\section*{Coupled-cluster H$^-$ in a dielectric cavity: response to four changes}

\subsection*{Lagrangian}

Atomic units are used (bohr, $E_h$). In the polarizable continuum model (PCM) the solute's potential $\mathbf V$ on the cavity surface induces charges $\mathbf Q=\mathsf A\mathbf V$, with $\mathsf A$ symmetric. The free energy is $G=\bar H+\frac12\bar{\mathbf Q}\cdot\bar{\mathbf V}$, where $H$ is the solute Hamiltonian. The reference $|0\rangle$ is the Hartree--Fock (HF) determinant in the solvent. Bars denote coupled-cluster averages,
\begin{equation}
\bar X=\langle0|(1+\Lambda)e^{-T}Xe^{T}|0\rangle,\qquad
T=\sum_\mu t_\mu\tau_\mu,\qquad \Lambda=\sum_\mu\lambda_\mu\tau_\mu^\dagger,
\end{equation}
with commuting excitation operators $\tau_\mu$ and real amplitudes.

Split each operator as $X=X_{\rm HF}+X_N$, with $X_{\rm HF}=\langle0|X|0\rangle$. Symmetry of $\mathsf A$ makes the two cross terms equal, so
\begin{equation}\label{eq:G}
G=G_{\rm HF}+\langle0|(1+\Lambda)e^{-T}H_N(0)e^{T}|0\rangle+\tfrac12\bar{\mathbf Q}_N\cdot\bar{\mathbf V}_N,
\end{equation}
where $H_N(0)=H_N+\mathbf Q_{\rm HF}\cdot\mathbf V_N$. The last term varies as $\bar{\mathbf Q}_N\cdot\delta\bar{\mathbf V}_N$. With
\begin{equation}
H_{\rm eff}=H_N(0)+\bar{\mathbf Q}_N(T,\Lambda)\cdot\mathbf V_N,
\end{equation}
stationarity in $\lambda_\mu$ and $t_\mu$ gives
\begin{align}
\langle0|\tau_\mu^\dagger e^{-T}H_{\rm eff}e^{T}|0\rangle&=0,\label{eq:T}\\
\langle0|(1+\Lambda)e^{-T}[H_{\rm eff},\tau_\mu]e^{T}|0\rangle&=0.
\end{align}
The $T$ equation contains $\Lambda$ through $\bar{\mathbf Q}_N$. Inserting \eqref{eq:T} into \eqref{eq:G},
\begin{equation}\label{eq:M}
G=G_{\rm HF}+\langle0|e^{-T}H_{\rm eff}e^{T}|0\rangle+M,\qquad
M=-\tfrac12\bar{\mathbf Q}_N\cdot\bar{\mathbf V}_N .
\end{equation}
HF plus the projected energy misses $G$ by the mismatch $M$.

\subsection*{Model}

Two electrons and a nucleus of charge $Z$ are centred in a sphere of radius $a$; the permittivity outside is $\varepsilon$. One uniform surface charge, driven by the surface-averaged potential, is taken to carry the whole response:
\begin{equation}
V=\frac Za-\sum_{i=1}^2\frac1{\max(r_i,a)},\qquad Q=-faV,\qquad f=1-\frac1\varepsilon .
\end{equation}
The basis is an orthonormal pair, a $1s$ function and its breathing mode:
\begin{equation}
\phi_1=\sqrt{\zeta^3/\pi}\,e^{-\zeta r},\qquad
\phi_2=\sqrt3\,\bigl(1-\tfrac23\zeta r\bigr)\phi_1\propto\frac{\partial\phi_1}{\partial\zeta}.
\end{equation}
The kinetic energies are $\zeta^2/2$ and $7\zeta^2/6$; both functions have $\langle1/r\rangle=\zeta$. The repulsion integrals are $(11|11)=5\zeta/8$, $(22|22)=7\zeta/16$ and $K=(12|12)=\zeta/8$. Coupled-cluster doubles (CCD) retains $|0\rangle=|\phi_1^2\rangle$ and $|d\rangle=|\phi_2^2\rangle$.

Put $x=\zeta a$. The average of $a/\max(r,a)$ is $1-(1+x)e^{-2x}$ in $\phi_1$ and is smaller by $\frac43x^3e^{-2x}$ in $\phi_2$. Hence
\begin{equation}
Q_{\rm HF}=f\bigl[2-Z-2(1+x)e^{-2x}\bigr],\qquad
v=\langle d|V_N|d\rangle=\frac{8x^3}{3a}e^{-2x}.
\end{equation}
Since $\max(r,a)$ is constant inside the cavity, $v$ comes from the charge outside it.

The HF free energy is $G_{\rm HF}=\zeta^2-(2Z-\frac58)\zeta-\frac12faV_{\rm HF}^2$. Varying $\zeta$ mixes $\phi_2$ into $\phi_1$, so the HF condition in this basis is $\partial G_{\rm HF}/\partial\zeta=0$:
\begin{equation}\label{eq:zeta}
\zeta=Z-\tfrac5{16}+Q_{\rm HF}(1+2x)e^{-2x}.
\end{equation}

\subsection*{Coupled amplitudes}

Take $T=t|d\rangle\langle0|$ and $\Lambda=\lambda|0\rangle\langle d|$, and write $p=\lambda t$. One-electron operators do not connect $|0\rangle$ with $|d\rangle$. The density therefore breathes as $2(1-p)\phi_1^2+2p\phi_2^2$, and $\bar V_N=pv$. Equation \eqref{eq:G} becomes
\begin{gather}
G=G_{\rm HF}+Kt+\lambda(K+\Delta t-Kt^2)-\tfrac12\kappa\lambda^2t^2,\label{eq:model}\\
\Delta=\tfrac43\zeta^2-\tfrac3{16}\zeta+Q_{\rm HF}v,\qquad \kappa=fav^2 .
\end{gather}
Stationarity gives
\begin{equation}
K+Dt-Kt^2=0,\qquad K+\lambda(D-2tK)=0,\qquad D=\Delta-\kappa\lambda t .
\end{equation}
With $R=2\sqrt{K^2+D^2/4}$, the lower branch is
\begin{equation}\label{eq:sol}
t=\frac12\,\frac{D-R}{K},\qquad \lambda=-\frac KR,\qquad p=\frac12\Bigl(1-\frac DR\Bigr).
\end{equation}
Because $K|dp/dD|=2(K/R)^3\le\frac14$, the condition $D=\Delta-\kappa p(D)$ has a unique root for $\kappa/K<4$. This holds in all cases below. Equation \eqref{eq:M} reads
\begin{equation}
G=G_{\rm HF}+Kt+M,\qquad M=\tfrac12\kappa p^2 .
\end{equation}

\subsection*{Rules for prediction}

Differentiating \eqref{eq:sol},
\begin{equation}\label{eq:rules}
d\ln|t|=-\frac KR\,d\Bigl(\frac DK\Bigr),\qquad
d\ln p=2(1-p)\,d\ln|t|,\qquad
\frac{\partial(Kt)}{\partial D}\bigg|_K=p .
\end{equation}
Inserting \eqref{eq:zeta} into $\Delta/K$ gives the reduced gap
\begin{equation}\label{eq:s}
s=\frac\Delta K=s_0+\frac{32}3Q_{\rm HF}\,\eta,\qquad s_0=\frac{64Z-29}6 .
\end{equation}
Here $\eta=(1+2x+2x^2)e^{-2x}$ is the fraction of $\phi_1^2$ outside the cavity. A positive surface charge widens the reduced gap and suppresses $|t|$. In vacuum $D/K=s_0$, so H$^-$ has $t_{\rm vac}=-1/6$.

\subsection*{Question}

The baseline is H$^-$ ($Z=1$) with assumed model values $a=4$ bohr and $\varepsilon=80$. Solving \eqref{eq:zeta} and \eqref{eq:sol} gives
\begin{align*}
\zeta&=0.7095, & Q_{\rm HF}&=0.962, & \eta&=0.0781,\\
K&=0.0887\,E_h, & R&=0.614\,E_h, & \kappa&=0.0108\,E_h,\\
t&=-0.1475, & \lambda&=-0.1444, & p&=0.0213,\\
G&=-0.6023\,E_h, & Kt&=-13.1\,\mathrm mE_h, & M&=2.44\,\mu E_h .
\end{align*}
Change one condition at a time. How do $|t|$, $M$ and $G$ respond if (1) the surface charge is frozen at $Q_{\rm HF}$, (2) $\varepsilon$ is lowered to 2, (3) $a$ is raised to 5 bohr? (4) What happens to $t$ and its solvent shift if $Z$ is raised to 3?

\subsection*{Reasoning}

\paragraph{1. Frozen charge.}
At prescribed $Q$ the free energy is taken as $\bar H+Q\bar V+Q^2/(2fa)$, whose minimum over $Q$ is $G$. Setting $Q=Q_{\rm HF}$ deletes the $\kappa$ term of \eqref{eq:model}. Then $t$ is independent of $\lambda$, and $M$ vanishes. The gap $D$ rises by $\kappa p$ to first order, so $|t|$ falls:
\begin{equation}
\delta\ln|t|\approx-\frac{\kappa p}R,\qquad \delta(Kt)\approx\kappa p^2,\qquad \delta G\approx\kappa p^2-M=\tfrac12\kappa p^2=M .
\end{equation}
The projected energy moves twice as far as the free energy.

\paragraph{2. Lower permittivity.}
For changes 2 and 3, estimate $Q_{\rm HF}$, $\eta$, $\kappa$ and $\bar V=V_{\rm HF}+pv$ with the baseline $\zeta$. Replace $\delta(D/K)$ by $\delta s$ and linearize \eqref{eq:rules}. Since $G$ is stationary in $t$ and $\lambda$, keep $p$ fixed in $\delta G$. With primes for new values,
\begin{equation}\label{eq:est}
\delta\ln|t|\approx-\frac KR\,\delta s,\qquad
\frac{M'}M\approx\frac{\kappa'}\kappa\,e^{4(1-p)\delta\ln|t|},\qquad
\delta G\approx-\tfrac12\delta\bigl(fa\bar V^2\bigr).
\end{equation}
Both $Q_{\rm HF}$ and $\kappa$ scale with $f$, here by a factor 0.506. The reduced gap changes by $\delta s=-0.395$, so $|t|$ grows. The resulting factor 1.25 in $p^2$ does not offset the loss in $\kappa$, so $M$ falls. The polarization energy weakens, so $G$ rises.

\paragraph{3. Larger cavity.}
The outside fraction $\eta$ drops to 0.0276, while $Q_{\rm HF}$ rises to 0.980. Their product falls, $\delta s=-0.513$, and $|t|$ grows. The coupling $\kappa=\frac{64}9f\zeta x^5e^{-4x}$ decreases with $a$ for $x>5/4$, here by a factor 0.179. This outweighs the factor 1.34 in $p^2$, so $M$ falls. In the polarization energy $-f(a\bar V)^2/(2a)$, the product $a\bar V$ moves from $-0.969$ to $-0.990$. The factor $1/a$ prevails, so $G$ rises.

\paragraph{4. Li$^+$.}
The orbital contracts to $x\approx(Z-\frac5{16})a=10.8$, leaving $\eta\approx117$ parts per billion. Thus $t$ should lie near its vacuum value. As $s_0$ rises from 5.83 to 27.2, that value shrinks in magnitude to $t_{\rm vac}=-0.0368$. The surface charge is now negative, $Q_{\rm HF}\approx-f$. By \eqref{eq:s} the solvent narrows the reduced gap, and its effect on $|t|$ reverses sign:
\begin{equation}
\ln\frac t{t_{\rm vac}}\approx+\frac{32f\eta}{3\sqrt{s_0^2+4}}=45.1\ \text{parts per billion}.
\end{equation}

\subsection*{Calculation}

For each change, solve \eqref{eq:zeta} and the coupled amplitude equations afresh; the basis follows $\zeta$.

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
 & \multicolumn{2}{c}{$100\,\delta\ln|t|$} & \multicolumn{2}{c}{$M'/M$} & \multicolumn{2}{c}{$\delta G$ (m$E_h$)}\\
Change & estimate & solved & estimate & solved & estimate & solved\\
\hline
1. Frozen charge & $-0.0374$ & $-0.0373$ & $0$ & $0$ & $0.00244$ & $0.00244$\\
2. $\varepsilon=2$ & $5.71$ & $5.51$ & $0.633$ & $0.677$ & $57.2$ & $57.1$\\
3. $a=5$ bohr & $7.40$ & $7.13$ & $0.239$ & $0.279$ & $19.1$ & $18.9$\\
\hline
\end{tabular}
\end{center}

All predicted signs are confirmed. The largest relative errors of the estimates are 3.8\% for $\delta\ln|t|$, 1.3\% for $\delta G$ and 14\% for $M'/M$. Freezing the charge raises the projected energy by $4.88\,\mu E_h$ and $G$ by $2.44\,\mu E_h$, in the predicted ratio of two.

For the Li$^+$ model, $t=-0.0368$ and $\ln(t/t_{\rm vac})=+45.1$ parts per billion. The H$^-$ baseline has $\ln(t/t_{\rm vac})=-0.122$. In the anion the HF reaction field suppresses $|t|$; the feedback of $\Lambda$ on $T$ acts against it and restores 0.30\% of that logarithmic shift.

The plot below shows the solved shift $\ln(t/t_{\rm vac})$ of H$^-$ against the cavity radius for $\varepsilon=80$ and $\varepsilon=2$, together with the estimate \eqref{eq:est} taken from the baseline $a=4$ bohr, $\varepsilon=80$. The suppression of $|t|$ fades as the cavity grows and less charge lies outside it, and the lower permittivity roughly halves it. The estimate follows the solved curve near the baseline but overstates the suppression in smaller cavities.

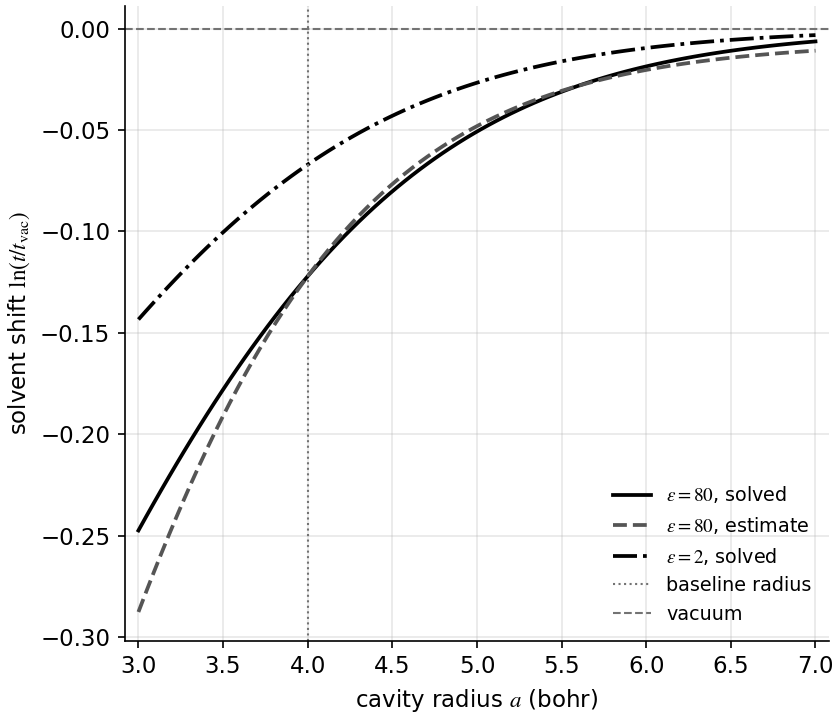

